# Electronic degeneracy factor and spin–orbit barrier shift in transition-state theory

## 1. Premises and conventions

An open-shell species X reacts with a closed-shell singlet partner, here H₂. The thermal bimolecular rate coefficient is $k$, and $\beta=1/k_\mathrm{B}T$. Angular momenta are in units of $\hbar$.

**P1. Equilibrium.** The reactants are ideal gases in canonical equilibrium, fine-structure levels included.

**P2. Adiabatic transition-state theory.** The nuclei stay on one adiabatic surface during a collision. A specified set of surfaces reacts; the others contribute nothing. At the transition state (TS), motion along the reaction coordinate is classical and separable. States moving towards products have equilibrium populations and do not recross.

**P3. One term.** The electronic space is one term of X with spin $S$: a P term of an atom (three orbital states) or a Π term of a diatomic (two orbital states). Its dimension, spin included, is $g_\mathrm{R}$. The electronic Hamiltonian is a spin-free part, real and symmetric in a basis of real orbital functions, plus

$$H_\mathrm{SO}=\lambda\,\mathbf L\cdot\mathbf S\quad(\text{P term}),\qquad H_\mathrm{SO}=\lambda L_zS_z\quad(\Pi\text{ term}).\tag{1}$$

**P4. Separability.** Spin–orbit coupling adds one constant energy to each state in the reactants and another at the TS. It changes neither geometries nor frequencies. Electronic and nuclear partition functions factorise; for a diatomic this means Hund's case (a) with the coupling of spin to rotation dropped.

The zero of energy is the zero-point level of the spin-free reactants. The index $n$ counts electronic states singly, so a doublet counts twice.

- $\varepsilon_n$: spin–orbit energy of state $n$ in the reactants.
- $w_n$: spin–orbit energy of state $n$ at the TS.
- $E_n^\ddagger$: spin-free barrier, including the change of zero-point energy.
- $Q_\mathrm{R}$: product of the nuclear partition functions per unit volume of the two reactants.
- $Q_n^\ddagger$: nuclear partition function per unit volume of the TS, without the reaction coordinate.

Each nuclear partition function is measured from its own zero-point level and contains its symmetry number.

## 2. Sum over adiabatic surfaces

Surface $n$ starts at $\varepsilon_n$ and has its TS at $E_n^\ddagger+w_n$. Its barrier is $B_n=E_n^\ddagger+w_n-\varepsilon_n$.

Let $s$ be the reaction coordinate, $p$ its momentum and $\mu$ its mass. By P2, the concentration of complexes in the cell $ds\,dp$, divided by the concentrations of H₂ and of X in state $n$, is

$$\frac{Q_n^\ddagger}{Q_\mathrm{R}}\,e^{-\beta B_n}\,e^{-\beta p^2/2\mu}\,\frac{ds\,dp}{h}.$$

The flux is the density along $s$ times the velocity $p/\mu$, integrated over $p>0$. Since

$$\int_0^\infty\frac{p}{\mu}\,e^{-\beta p^2/2\mu}\,\frac{dp}{h}=\frac{k_\mathrm{B}T}{h},$$

the rate coefficient on surface $n$ is

$$k_n=\frac{k_\mathrm{B}T}{h}\,\frac{Q_n^\ddagger}{Q_\mathrm{R}}\,e^{-\beta(E_n^\ddagger+w_n-\varepsilon_n)}.\tag{2}$$

By P1 the fraction of X in state $n$ is $e^{-\beta\varepsilon_n}/Z$, where $Z=\sum_n e^{-\beta\varepsilon_n}$ runs over all $g_\mathrm{R}$ states. Weight (2) with this fraction and sum over the reacting states. The factors $e^{\mp\beta\varepsilon_n}$ cancel:

$$k=\frac1Z\sum_{n\ \text{reacting}}k_n^0\,e^{-\beta w_n},\qquad k_n^0=\frac{k_\mathrm{B}T}{h}\,\frac{Q_n^\ddagger}{Q_\mathrm{R}}\,e^{-\beta E_n^\ddagger}.\tag{3}$$

Here $k_n^0$ is the rate coefficient of a single spin-free surface. Equation (3) does not depend on which reactant level a reacting surface starts from: a higher level has a smaller population and a correspondingly lower barrier. It remains to find $Z$ and the $w_n$.

## 3. Reactants: the centre-of-gravity rule

Group the reactant states into levels $j$ of degeneracy $g_j$. Let the lowest lie at $\varepsilon_\mathrm{min}=-\delta$, and measure the excitation energies from it: $E_j=\varepsilon_j+\delta$. Then

$$Z=e^{\beta\delta}\,Q_\mathrm{el},\qquad Q_\mathrm{el}=\sum_j g_j\,e^{-\beta E_j}.\tag{4}$$

Each term of (1) is a product of an orbital and a spin operator. Its trace factorises, and $\operatorname{Tr}S_a=0$ for each component $a$. Hence

$$\operatorname{Tr}H_\mathrm{SO}=\sum_j g_j\varepsilon_j=0.$$

Insert $\varepsilon_j=E_j-\delta$ and solve for $\delta$:

$$\delta=\frac{1}{g_\mathrm{R}}\sum_j g_jE_j.\tag{5}$$

The spin-free energy is the degeneracy-weighted mean of the levels, and the lowest level lies $\delta$ below it. The step used the vanishing trace and no other property of (1), so (5) holds for any traceless fine-structure operator.

## 4. Transition state: quenching

In the real basis $x,y,z$ of a P term, $(L_a)_{bc}=-i\epsilon_{abc}$, with $\epsilon_{abc}$ the Levi-Civita symbol. For a Π term, $L_z$ is the $x,y$ block of the same matrix. All these matrices are antisymmetric.

Suppose the reacting orbital state is nondegenerate at the TS, separated from the others by a gap of at least $\Delta>0$. It is an eigenvector $u$ of a real symmetric matrix and can be chosen real. Antisymmetry gives

$$u^\mathsf{T}L_a u=(u^\mathsf{T}L_a u)^\mathsf{T}=-u^\mathsf{T}L_a u=0.$$

So $H_\mathrm{SO}$ vanishes within the $2S+1$ spin states built on $u$, and there is no first-order shift or splitting. Perturbation theory starts at order $\lambda^2/\Delta$. The coupling is called **quenched** in the limit of large $\Delta$ at fixed $\lambda$, where

$$w_n=0.\tag{6}$$

## 5. Degeneracy factor and barrier shift

Let $N$ spin-free surfaces react, each quenched at its TS. Each carries $2S+1$ states with the same $k_n^0$, so the number of reacting states is $g^\ddagger=N(2S+1)$. Let $k^0$ be the arithmetic mean of the $N$ spin-free rate coefficients. Inserting (4) and (6) into (3) gives

$$\boxed{\,k=F\,k^0,\qquad F=\frac{g^\ddagger}{Z}=f\,e^{-\beta\delta},\qquad f=\frac{g^\ddagger}{Q_\mathrm{el}}\,}\tag{7}$$

For one reacting surface this reads

$$k=f\,\frac{k_\mathrm{B}T}{h}\,\frac{Q^\ddagger}{Q_\mathrm{R}}\,e^{-\beta(E^\ddagger+\delta)}.\tag{8}$$

The **electronic degeneracy factor** $f$ multiplies the prefactor. The barrier measured from the lowest fine-structure level exceeds the spin-free barrier by the **spin–orbit shift** $\delta$, because that level is lowered and the TS is not. Both $Q_\mathrm{el}$ and $E^\ddagger+\delta$ refer to the same level. Equations (7) and (8) hold under P1–P4 and (6).

## 6. Doublet reactants

Let the lowest doublet surface be the sole reacting one, so $g^\ddagger=2$. Let $D>0$ be the fine-structure splitting.

**X(²P) + H₂.** With $\mathbf J=\mathbf L+\mathbf S$,

$$\mathbf L\cdot\mathbf S=\tfrac12\left[J(J+1)-L(L+1)-S(S+1)\right].\tag{9}$$

For $L=1$, $S=\tfrac12$ there are four states at $\lambda/2$ ($J=\tfrac32$) and two at $-\lambda$ ($J=\tfrac12$). Take $\lambda<0$, so that ²P$_{3/2}$ is lowest and $D=-3\lambda/2$. Equations (5) and (7) give

$$f=\frac{2}{4+2e^{-\beta D}},\qquad\delta=\frac{4\cdot0+2D}{6}=\frac D3.\tag{10}$$

For $\lambda>0$ the order is reversed, and $f=2/(2+4e^{-\beta D})$, $\delta=2D/3$, measured from ²P$_{1/2}$.

**OH(²Π) + H₂.** The energies are $\lambda M_LM_S$, with axial projections $M_L=\pm1$ and $M_S=\pm\tfrac12$. With $\Omega=|M_L+M_S|$, two states lie at $\lambda/2$ ($\Omega=\tfrac32$) and two at $-\lambda/2$ ($\Omega=\tfrac12$). Model the radical with $\lambda<0$, so that ²Π$_{3/2}$ is lowest and $D=-\lambda$. Then

$$f=\frac{2}{2+2e^{-\beta D}},\qquad\delta=\frac{2\cdot0+2D}{4}=\frac D2.\tag{11}$$

The two factors combine to $F=1/[2\cosh(\beta D/2)]$.

## 7. Doublets with a finite gap

Keep $\lambda<0$ at its reactant value and let the gap $\Delta$ at the TS be finite. In both cases the lowest doublet follows from a $2\times2$ block:

$$\begin{pmatrix}0&v\\v^*&a\end{pmatrix},\qquad w=\tfrac12\left(a-\sqrt{a^2+4|v|^2}\right),\tag{12}$$

where $w$ is the lower root of $w(w-a)=|v|^2$.

**²P term.** Take a collinear TS with spin-free part $\Delta L_z^2$, so that $M_L=0$ is lowest. Write

$$\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+).$$

This couples $|M_L,M_S\rangle=|0,\tfrac12\rangle$ to $|1,-\tfrac12\rangle$. With $\lambda=-2D/3$,

$$v=\frac{\lambda}{\sqrt2}=-\frac{\sqrt2\,D}{3},\qquad a=\Delta-\frac\lambda2=\Delta+\frac D3.$$

Reversing both projections gives an identical block. The two remaining states lie at $\Delta-D/3$, above $w$ for $\Delta>0$, since the two energies agree at $\Delta=0$ and $dw/d\Delta<1$.

**²Π term.** Let the two real orbital states have spin-free energies $0$ and $\Delta$. For each $M_S$, the operator $\lambda L_zS_z$ couples them with $|v|=D/2$, and $a=\Delta$.

The barrier measured from the lowest reactant level is now $E^\ddagger+\delta+w$. At $\Delta=0$, (12) gives $w=-D/3$ and $w=-D/2$ respectively, and the shift vanishes. Expanding the root for $\Delta\gg D$ gives

$$\delta+w\simeq\frac D3-\frac{2D^2}{9\Delta}\quad({}^2\mathrm P),\qquad\delta+w\simeq\frac D2-\frac{D^2}{4\Delta}\quad({}^2\Pi).\tag{13}$$

For any $\Delta>0$, $|w|=|v|^2/(a+|w|)<|v|^2/\Delta$. By (3), the finite gap therefore multiplies (8) by a factor between $1$ and $\exp(\beta|v|^2/\Delta)$. The quenched rate coefficient is recovered when $|v|^2/\Delta\ll k_\mathrm{B}T$.

## 8. Temperature dependence of the combined factor

**Bound.** Use $e^{-x}\ge1-x$ in each term of $Z$. The linear terms sum to zero by the trace rule, so $Z\ge g_\mathrm{R}$ and

$$F\le\frac{g^\ddagger}{g_\mathrm{R}}.\tag{14}$$

The right side is the value of $F$ without spin–orbit coupling. With a quenched TS, the coupling cannot raise $k$.

**High temperature.** Define the variance $\sigma^2=\sum_jg_j(E_j-\delta)^2/g_\mathrm{R}$. Expanding the exponentials in $Q_\mathrm{el}$ and $Z$,

$$f=\frac{g^\ddagger}{g_\mathrm{R}}\left[1+\beta\delta+O(\beta^2)\right],\qquad F=\frac{g^\ddagger}{g_\mathrm{R}}\left[1-\tfrac12\beta^2\sigma^2+O(\beta^3)\right].\tag{15}$$

The barrier shift cancels the first-order term of $f$. For the doublets, $\sigma^2=2D^2/9$ (²P) and $\sigma^2=D^2/4$ (²Π).

**Activation energy.** Define $E_a=-d\ln k/d\beta$, and $E_a^0$ likewise from $k^0$. From (7), $\ln F=\ln g^\ddagger-\ln Q_\mathrm{el}-\beta\delta$, so

$$E_a-E_a^0=\delta-\langle E\rangle,\qquad\langle E\rangle=\frac{1}{Q_\mathrm{el}}\sum_jg_jE_j\,e^{-\beta E_j}.\tag{16}$$

As $T\to0$, $\langle E\rangle\to0$ and the activation energy carries the full shift. As $T\to\infty$, $\langle E\rangle\to\delta$ by (5) and the difference vanishes.

## 9. Orbitally degenerate transition state

Section 4 required a nondegenerate orbital state. Suppose instead that two reacting surfaces of a P term meet as the pair $M_L=\pm1$ at a collinear TS. Let them share one $k^0$, and take the gap to $M_L=0$ to be large.

The operators $L_\pm$ change $M_L$ by one and have no elements within the pair. What remains is $\lambda^\ddagger L_zS_z$, with $\lambda^\ddagger$ the coupling constant at the TS, so $w=\lambda^\ddagger M_LM_S$.

For a triplet, $w=-\lambda^\ddagger,\,0,\,\lambda^\ddagger$, each twice. These energies sum to zero, so the mean barrier shift is still $\delta$. The sum in (3) becomes $k^0\,[2+4\cosh\beta\lambda^\ddagger]$, and with $g^\ddagger=6$,

$$k=F\,r\,k^0,\qquad r=\frac{1+2\cosh\beta\lambda^\ddagger}{3}.\tag{17}$$

Setting $\lambda^\ddagger=0$ gives $r=1$ and recovers (7).

## 10. Illustration: a model of O(³P) + H₂

Energies are quoted as wavenumbers. The model atom has assumed levels $E_2=0$, $E_1=$ 158 cm⁻¹ and $E_0=$ 227 cm⁻¹ for $J=2,1,0$. The degeneracies are 5, 3 and 1, so $g_\mathrm{R}=9$.

By (9), $\mathbf L\cdot\mathbf S=1,-1,-2$ for these levels, and (1) would force $E_0=3E_1/2$. To represent both assumed spacings, add $\eta\,[(\mathbf L\cdot\mathbf S)^2-\tfrac43]$ to the Hamiltonian of the free atom. Then $E_1=-2\lambda$ and $E_0=-3\lambda+3\eta$, giving $\lambda=$ −79 cm⁻¹ and $\eta=$ −3.33 cm⁻¹. The mean of $(\mathbf L\cdot\mathbf S)^2$ is $(5+3+4)/9=4/3$. The added term is thus traceless, and (5) applies.

Two of the three triplet surfaces are assumed to react: ³A′ and ³A″, even and odd under reflection in the plane of the nuclei. Thus $g^\ddagger=6$ and $k^0=\tfrac12(k^0_{A'}+k^0_{A''})$. Equations (5) and (7) give

$$f=\frac{6}{5+3e^{-\beta E_1}+e^{-\beta E_0}},\qquad\delta=\frac{3E_1+E_0}{9}.$$

The barrier measured from ³P₂ rises by $\delta=$ 77.9 cm⁻¹, or 0.932 kJ/mol.

With both surfaces quenched, $k/k^0=F$. If they instead meet as a degenerate pair with an assumed $\lambda^\ddagger=$ −80 cm⁻¹, then $k/k^0=Fr$. Neither ratio needs the barrier height or the nuclear partition functions.

How far does spin–orbit coupling move $k/k^0$ from its uncoupled value $2/3$ as the gas cools? The plot shows $f$, $F$ and $Fr$ against $T$ for fixed $E_1=$ 158 cm⁻¹, $E_0=$ 227 cm⁻¹ and $\lambda^\ddagger=$ −80 cm⁻¹; all three approach $2/3$ at high temperature. On cooling, $f$ alone rises towards $6/5$, but the barrier shift reverses the trend and $F$ falls steeply, while the splitting of a degenerate pair at the TS makes up part of that loss in $Fr$.

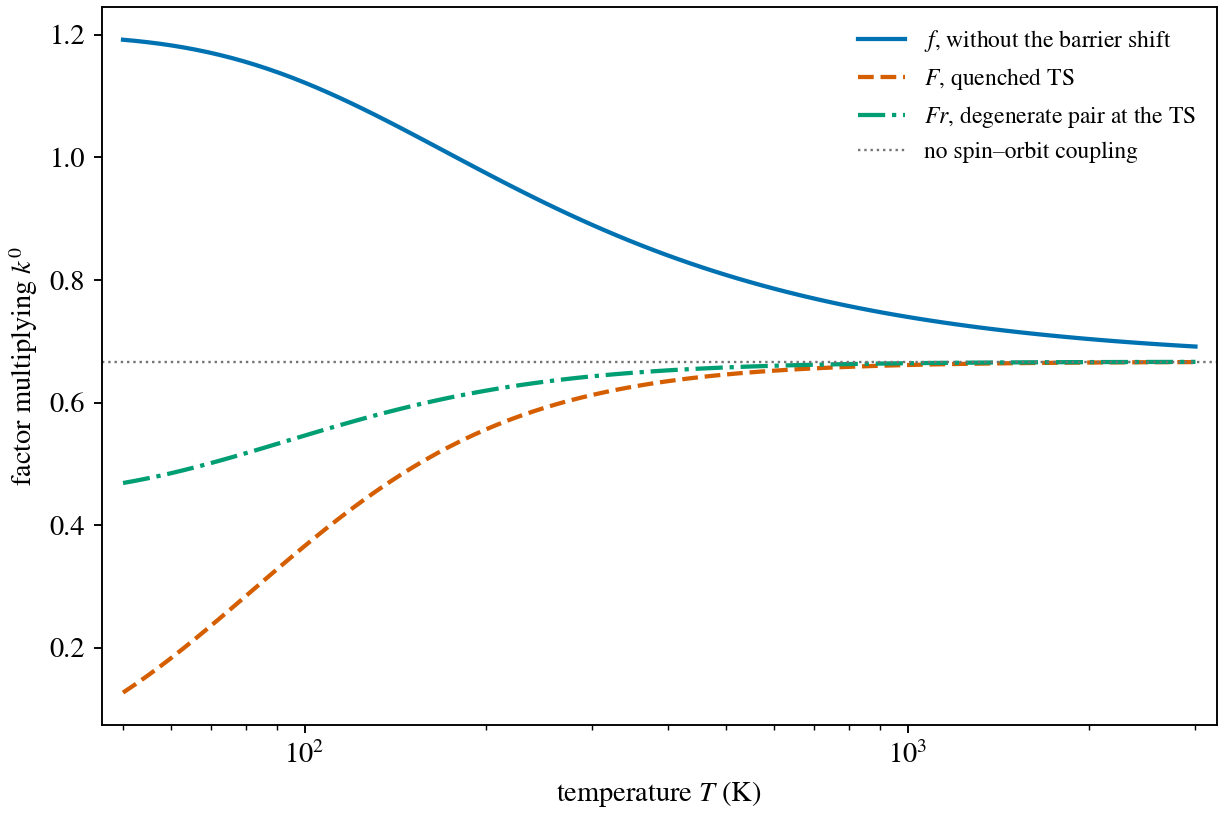

| $T$ (K) | $Q_\mathrm{el}$ | $f$ | $e^{-\beta\delta}$ | $F$ | $r$ | $Fr$ |
|---|---|---|---|---|---|---|
| 200 | 6.158 | 0.974 | 0.571 | 0.556 | 1.113 | 0.620 |
| 300 | 6.743 | 0.890 | 0.688 | 0.612 | 1.050 | 0.643 |
| 1000 | 8.111 | 0.740 | 0.894 | 0.661 | 1.004 | 0.664 |
| 2000 | 8.527 | 0.704 | 0.946 | 0.665 | 1.001 | 0.666 |

For the quenched model:

- The factor $f$ falls from $6/5$ at $T\to0$ to $2/3$ at $T\to\infty$. It can exceed one because six states react and the lowest level holds five.
- In every row $f$ lies above $2/3$ and $F$ below it, as (14) requires of $F$.
- With $\sigma=$ 89.3 cm⁻¹, the expansion (15) gives $F=$ 0.6612 at 1000 K, against 0.6613 from (7).
- At 300 K, (16) raises the activation energy by 33.6 cm⁻¹, less than half of $\delta$.
- At the same temperature, $f$ without the barrier shift would give a rate coefficient too large by a factor of 1.45. With the shift, $k$ lies 8.1 % below its value $\tfrac23k^0$ without spin–orbit coupling.